\section*{No read bistability in a load-free subthreshold cell}

A loadless four-transistor cell has two n-channel drivers and two n-channel access transistors. Each driver has its source at ground, its drain on one storage node and its gate on the other node. Each access transistor joins one storage node to its bitline. During a static read both bitlines and the wordline are held at the supply voltage $V_{DD}$, and no pull-up device feeds the nodes.

For subthreshold currents with driver slope factor $n\ge 1$, the voltage gain $A$ of each half of this cell obeys
\begin{equation}
|A|\;\le\;\frac1n\tanh\frac{V_{DD}}{4v_T}\;<\;1,\qquad v_T=\frac{kT}{q}.
\label{claim}
\end{equation}
Here $k$ is the Boltzmann constant, $T$ the temperature and $q$ the elementary charge. It follows that the cell has one equilibrium under static read, whatever the strengths of its transistors. Two derivations are given. The first works with small-signal conductances, the second with finite voltage differences and without derivatives.

\section*{The current balance of one half-cell}

All voltages are measured from the grounded bulk. The current from drain to source of an n-channel transistor below threshold is taken as
\begin{equation}
I=I_S\,e^{V_G/(nv_T)}\left(e^{-V_S/v_T}-e^{-V_D/v_T}\right),
\label{law}
\end{equation}
with gate, source and drain voltages $V_G$, $V_S$, $V_D$. The constant $I_S$ contains the width, the length and the threshold voltage. The gate acts through $nv_T$, while source and drain act through $v_T$. This difference between the terminals is what places the factor $1/n$ in the gain.

Consider one half-cell with input voltage $V_{in}$ on the driver gate and output voltage $V_{out}$ on the storage node. The driver has $V_S=0$ and $V_D=V_{out}$. The access transistor has its gate and drain at $V_{DD}$ and its source at $V_{out}$. Define the reduced voltages
\begin{equation}
x=\frac{V_{in}}{v_T},\qquad y=\frac{V_{out}}{v_T},\qquad d=\frac{V_{DD}}{v_T}.
\end{equation}
Input and output are divided by the same voltage, so $dy/dx$ equals the voltage gain $dV_{out}/dV_{in}$.

Let $I_{SD}$ and $I_{SA}$ be the current constants of driver and access transistor, and let $n_a$ be the slope factor of the access transistor. The cell ratio $\beta$ is defined as the driver current divided by the access current when both have their gates at $V_{DD}$ and equal source and drain voltages:
\begin{equation}
\beta=\frac{I_{SD}\,e^{d/n}}{I_{SA}\,e^{d/n_a}}.
\end{equation}
If the two transistors differ in width and length alone, and $I_S$ is proportional to width over length, then $\beta$ is the ratio of their width-to-length ratios. In general it also contains differences in threshold and slope factor.

With $I_0=I_{SA}e^{d/n_a}$, the two currents are
\begin{equation}
I_D=I_0\,\beta e^{(x-d)/n}(1-e^{-y}),\qquad
I_A=I_0\,(e^{-y}-e^{-d}).
\label{currents}
\end{equation}
No static current enters the other driver's gate, so $I_D=I_A$, or
\begin{equation}
\beta e^{(x-d)/n}(1-e^{-y})=e^{-y}-e^{-d}.
\label{balance}
\end{equation}

For a fixed input, the left side of \eqref{balance} rises with $y$ and the right side falls. At $y=0$ the left side is zero and the right side is positive. At $y=d$ the left side is positive and the right side is zero. Each input therefore gives one output, and it lies strictly between ground and $V_{DD}$. This output is written $y=f(x)$.

\section*{Route 1: small-signal conductances}

\subsection*{Step 1: differentiate the currents}

The driver transconductance follows from \eqref{currents}:
\begin{equation}
g_m=\frac{\partial I_D}{\partial V_{in}}=\frac{I_D}{nv_T}.
\end{equation}
The driver's output conductance is
\begin{equation}
g_D=\frac{\partial I_D}{\partial V_{out}}
=\frac{I_D}{v_T}\,\frac{e^{-y}}{1-e^{-y}}
=\frac{I_D}{v_T}\,\frac{1}{e^{y}-1}.
\end{equation}
A rise of the storage node lowers the access current. The corresponding positive conductance is
\begin{equation}
g_A=-\frac{\partial I_A}{\partial V_{out}}
=\frac{I_A}{v_T}\,\frac{e^{-y}}{e^{-y}-e^{-d}}
=\frac{I_A}{v_T}\,\frac{1}{1-e^{y-d}}.
\end{equation}

A small change along the transfer curve keeps the currents equal:
\begin{equation}
g_m\,dV_{in}+g_D\,dV_{out}=-g_A\,dV_{out},
\end{equation}
and hence
\begin{equation}
A=\frac{dV_{out}}{dV_{in}}=-\frac{g_m}{g_D+g_A}.
\label{gain}
\end{equation}

\subsection*{Step 2: remove the current and the cell ratio}

Since $I_D=I_A$, the current cancels from \eqref{gain}:
\begin{equation}
\frac{1}{n|A|}=\frac{1}{e^y-1}+\frac{1}{1-e^{y-d}}.
\label{inverse}
\end{equation}
The cell ratio has cancelled too. It sets the input at which a given output occurs, but the gain at that output does not depend on it.

Over a common denominator, the numerator on the right is $(1-e^{y-d})+(e^y-1)=e^y(1-e^{-d})$. Inversion gives
\begin{equation}
n|A|=\frac{(1-e^{-y})(1-e^{y-d})}{1-e^{-d}}.
\end{equation}
Multiply out the numerator and multiply both numerator and denominator by $e^{d/2}$. The result is
\begin{equation}
n|A|=\frac{\cosh(d/2)-\cosh(y-d/2)}{\sinh(d/2)}.
\label{cosh}
\end{equation}

\subsection*{Step 3: find the largest gain}

The hyperbolic cosine has its minimum value 1 at argument zero. The right side of \eqref{cosh} is therefore largest at $y=d/2$, where the storage node is at half the supply:
\begin{equation}
n|A|_{\max}=\frac{\cosh(d/2)-1}{\sinh(d/2)}
=\frac{2\sinh^2(d/4)}{2\sinh(d/4)\cosh(d/4)}
=\tanh\frac d4 .
\end{equation}
This proves \eqref{claim}. Inserting $y=d/2$ in \eqref{balance} gives $\beta e^{(x-d)/n}=e^{-d/2}$, so the bound is reached at the input
\begin{equation}
x^*=d-n\left(\frac d2+\ln\beta\right).
\label{xstar}
\end{equation}

At 300 K the thermal voltage is 25.9 mV. A supply of 0.30 V then gives $d=11.6$. With $n=1.4$, the largest gain magnitude is 0.710.

\subsection*{Step 4: close the loop}

Let the two half-cells have transfer functions $f_1$ and $f_2$, with cell ratios $\beta_1$ and $\beta_2$ that may differ. Half-cell 1 produces node voltage $y_1$ from input $y_2$, and half-cell 2 produces $y_2$ from $y_1$. An equilibrium satisfies
\begin{equation}
y_1=f_1(y_2),\qquad y_2=f_2(y_1).
\label{equilibrium}
\end{equation}
Elimination of $y_2$ leaves the zeros of
\begin{equation}
H(y_1)=f_1\bigl(f_2(y_1)\bigr)-y_1.
\end{equation}
Both transfer functions have negative slope, so their slopes multiply to a positive loop gain. By \eqref{claim},
\begin{equation}
H'(y_1)=f_1'\,f_2'-1\;\le\;\frac{1}{n^2}\tanh^2\frac d4-1\;<\;0 .
\end{equation}
Thus $H$ falls strictly and has at most one zero. The values of $f_1$ lie strictly between 0 and $d$, so $H(0)>0$ and $H(d)<0$. Since $H$ is continuous, it has exactly one zero. The cell has one equilibrium, and two stable states cannot exist.

For the cell at 0.30 V the loop gain is at most 0.504.

\section*{Route 2: finite voltage differences}

\subsection*{Step 1: solve the balance}

Return to \eqref{balance} and set
\begin{equation}
s=\beta e^{(x-d)/n},\qquad \varepsilon=e^{-d},\qquad 0<\varepsilon<1 .
\end{equation}
The balance is linear in $e^{-y}$, and its solution is
\begin{equation}
e^{-y}=\frac{s+\varepsilon}{s+1}.
\label{moebius}
\end{equation}

\subsection*{Step 2: compare two inputs}

Take two inputs $x_a<x_b$ with outputs $y_a$ and $y_b$. Write $s$ for the value belonging to $x_a$. The value belonging to $x_b$ is $rs$, where
\begin{equation}
r=e^{\rho},\qquad \rho=\frac{x_b-x_a}{n}>0 .
\end{equation}
Let $\delta=y_a-y_b$ be the fall of the output. Division of \eqref{moebius} at $x_b$ by its value at $x_a$ gives
\begin{equation}
e^{\delta}=\frac{(rs+\varepsilon)(s+1)}{(rs+1)(s+\varepsilon)} .
\end{equation}
Multiply out both products and divide numerator and denominator by $s$:
\begin{equation}
e^{\delta}=\frac{z+r+\varepsilon}{z+1+r\varepsilon}
=1+\frac{(r-1)(1-\varepsilon)}{z+1+r\varepsilon},\qquad
z=rs+\frac{\varepsilon}{s}.
\label{ratio}
\end{equation}
Both factors in the last numerator are positive. Hence $\delta>0$, which shows that a higher input gives a lower output. The same expression shows that $e^\delta$ falls as $z$ rises.

\subsection*{Step 3: bound the output change}

The arithmetic mean of two positive numbers is at least their geometric mean. Applied to $rs$ and $\varepsilon/s$, this gives $z\ge 2\sqrt{r\varepsilon}$. The smallest $z$ in \eqref{ratio} turns numerator and denominator into squares:
\begin{equation}
e^{\delta}\le\frac{(\sqrt r+\sqrt\varepsilon)^2}{(1+\sqrt{r\varepsilon})^2},
\qquad
e^{\delta/2}\le\frac{\sqrt r+\sqrt\varepsilon}{1+\sqrt{r\varepsilon}} .
\label{rootbound}
\end{equation}
Now use
\begin{equation}
\tanh\frac\delta4=\frac{e^{\delta/2}-1}{e^{\delta/2}+1},
\end{equation}
which rises with $e^{\delta/2}$. Inserting the bound \eqref{rootbound} and factoring gives
\begin{equation}
\tanh\frac\delta4\le
\frac{(\sqrt r-1)(1-\sqrt\varepsilon)}{(\sqrt r+1)(1+\sqrt\varepsilon)}
=\tanh\frac\rho4\,\tanh\frac d4 .
\label{finite}
\end{equation}
This limits the output change for an input change of any size. Equality holds when $rs=\varepsilon/s$.

\subsection*{Step 4: obtain the gain bound}

Put $a=\tanh(d/4)$ and $t=\tanh(\rho/4)$, both between 0 and 1. The power series of the inverse hyperbolic tangent gives
\begin{equation}
\operatorname{artanh}(at)=\sum_{j=0}^{\infty}\frac{a^{2j+1}t^{2j+1}}{2j+1}
\le a\sum_{j=0}^{\infty}\frac{t^{2j+1}}{2j+1}=a\operatorname{artanh}t ,
\end{equation}
because $a^{2j+1}\le a$. With \eqref{finite} it follows that
\begin{equation}
\delta\le 4\operatorname{artanh}(at)\le a\rho
=\frac{x_b-x_a}{n}\tanh\frac d4 .
\label{secant}
\end{equation}
Every secant of the transfer curve therefore has a slope magnitude of at most $\kappa=n^{-1}\tanh(d/4)$. A tangent slope is the limit of secant slopes, so \eqref{claim} follows again.

For an input change equal to the full supply, \eqref{finite} limits the output change to 205 mV in the present cell. The linear bound \eqref{secant} gives the weaker limit of 213 mV.

\subsection*{Step 5: exclude a second equilibrium}

Suppose that $(y_1,y_2)$ and $(y_1',y_2')$ both satisfy \eqref{equilibrium}. Apply the secant bound to each half-cell:
\begin{equation}
|y_1-y_1'|\le\kappa|y_2-y_2'|,\qquad
|y_2-y_2'|\le\kappa|y_1-y_1'| .
\end{equation}
Together they give
\begin{equation}
|y_1-y_1'|\le\kappa^2|y_1-y_1'| .
\end{equation}
Since $\kappa^2<1$, the difference must be zero. The second inequality then gives $y_2=y_2'$ as well, and the two equilibria coincide.

That an equilibrium exists also follows from the secant bound. The combined map $f_1(f_2(\cdot))$ takes the real line into itself and shrinks every distance by at least the factor $\kappa^2$. The Banach fixed-point theorem states that such a map on a complete space has one fixed point. The cell therefore has exactly one equilibrium for every pair of positive cell ratios.

\section*{Worked cells}

\subsection*{Equal halves}

If $\beta_1=\beta_2=\beta$, an exchange of the two nodes turns an equilibrium into an equilibrium. There is one equilibrium, so the exchange leaves it unchanged and $y_1=y_2=y$. Its voltage solves
\begin{equation}
\beta e^{(y-d)/n}(1-e^{-y})=e^{-y}-e^{-d}.
\label{symmetric}
\end{equation}
The two nodes are equal, and their difference carries no stored bit.

The cell ratio that places this equilibrium at the point of largest gain follows from $y=d/2$:
\begin{equation}
\beta^*=\exp\left[-\frac d2\left(1-\frac1n\right)\right].
\end{equation}
The table takes two assumed cell ratios, 1 and 3, and adds $\beta^*$. The gains come from \eqref{cosh}.

\begin{center}
\begin{tabular}{cccc}
\hline
Cell ratio & Both nodes (mV) & $|A|$ & Loop gain $A^2$\\
\hline
1 & 125 & 0.7078 & 0.5010\\
3 & 109 & 0.7032 & 0.4945\\
0.191 & 150 & 0.7100 & 0.5041\\
\hline
\end{tabular}
\end{center}

The last row reaches the bound at the equilibrium itself, and its loop gain is still below 1. Resizing the transistors moves the equilibrium along the gain curve \eqref{cosh} without raising the maximum of that curve.

\subsection*{Unequal halves}

Now let $\beta_1=1$ and $\beta_2=3$. The solution of \eqref{equilibrium} has node 1 at 164 mV and node 2 at 70.7 mV. The loop gain there is 0.474. The nodes differ because the halves differ. This voltage difference is fixed by the transistors and cannot represent either of two data values, since there is no second equilibrium with the opposite sign.

Step 4 of Route 1, which closes the loop, is illustrated by plotting the transfer curves of both half-cells in the plane of the two node voltages, with $\beta_1=1$, $\beta_2=3$, $n=1.4$, $V_{DD}=0.30$ V and $T=300$ K held fixed. The curves cross once, with node 1 at 164 mV and node 2 at 70.7 mV.

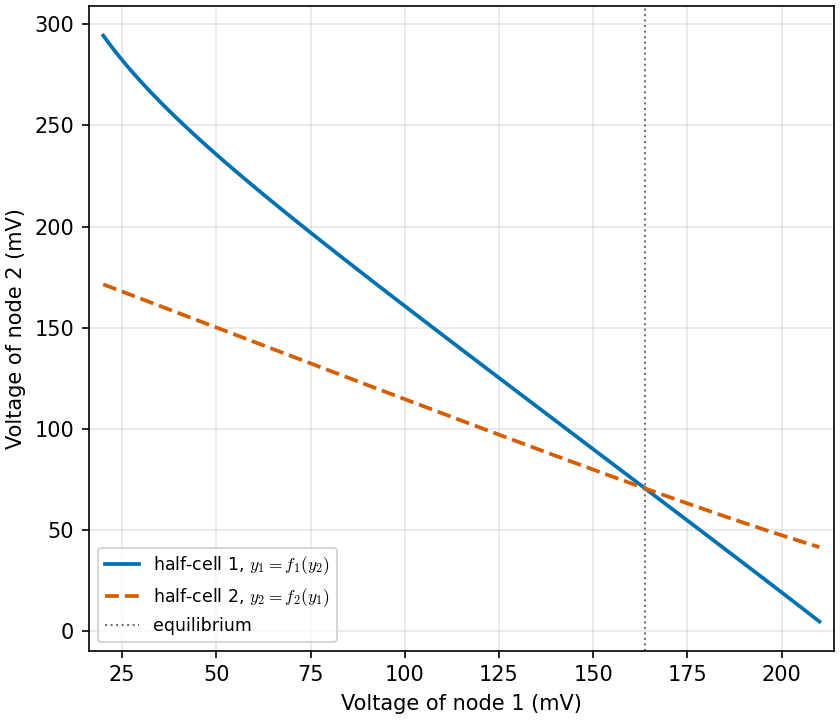

\subsection*{Stability of the remaining state}

Give the nodes constant positive capacitances $C_1$ and $C_2$ to ground, and let the transistor currents follow the instantaneous voltages. With $g_{o}=g_D+g_A$ for each half-cell, small deviations $u_1,u_2$ from equilibrium obey
\begin{equation}
C_1\dot u_1=-g_{o1}u_1-g_{m1}u_2,\qquad
C_2\dot u_2=-g_{m2}u_1-g_{o2}u_2 .
\end{equation}
The matrix of this linear system has the negative trace $-g_{o1}/C_1-g_{o2}/C_2$. Its determinant is
\begin{equation}
\frac{g_{o1}g_{o2}-g_{m1}g_{m2}}{C_1C_2}
=\frac{g_{o1}g_{o2}}{C_1C_2}\,(1-A_1A_2)>0 .
\end{equation}
A real two-by-two matrix with negative trace and positive determinant has eigenvalues with negative real parts. Small deviations decay, and the one equilibrium is stable.

\section*{What each route assumes}

\subsection*{Shared premises}

Both routes assume the current law \eqref{law} with constant $I_S$ and constant $n\ge1$ for the drivers. The threshold voltage contained in $I_S$ is thus independent of the drain voltage. Both routes hold the bitlines at $V_{DD}$ and the driver sources and the bulk at ground. In the basic derivation, driver and access currents are the sole currents at a storage node.

The slope factor of the access transistor is free, because its gate voltage is fixed and $n_a$ enters through $\beta$ alone. For the same reason, another fixed wordline voltage rescales the access current and changes the effective $\beta$. The bound \eqref{claim} stays the same, so a lowered wordline does not create a second state within this model.

\subsection*{Route 1}

Route 1 needs differentiable currents. It obtains the gain at each operating point from the ratio of conductances to current, and it uses continuity to show that an equilibrium exists. It does not need an explicit solution for the output.

This allows an extra leakage current $I_L(V_{out})$ from the node to ground. Let it be differentiable and nondecreasing, with $I_L(0)=0$. The balance becomes $I_A=I_D+I_L$. At $V_{out}\le0$ the access current is positive while $I_D+I_L\le0$. At $V_{out}\ge V_{DD}$ the access current is not positive while $I_D+I_L>0$. The output therefore remains between the rails, where $0<I_D\le I_A$. With $g_L=dI_L/dV_{out}\ge0$,
\begin{equation}
\frac{1}{n|A|}=\frac{v_T(g_D+g_A+g_L)}{I_D}
\ge\frac{1}{e^y-1}+\frac{1}{1-e^{y-d}} .
\end{equation}
The right side is that of \eqref{inverse}. The leakage cannot raise the gain above the bound, and Step 4 of Route 1 again gives one equilibrium.

\subsection*{Route 2}

Route 2 needs the balance to be linear in $e^{-y}$, so that \eqref{moebius} holds. A leakage current proportional to $V_{out}$ breaks this form, and the algebra of Route 2 then no longer applies as written. In return, Route 2 excludes a second equilibrium without differentiating the transfer curve. It also yields the finite-change bound \eqref{finite}, which is tighter than the product of the maximum gain and the input change.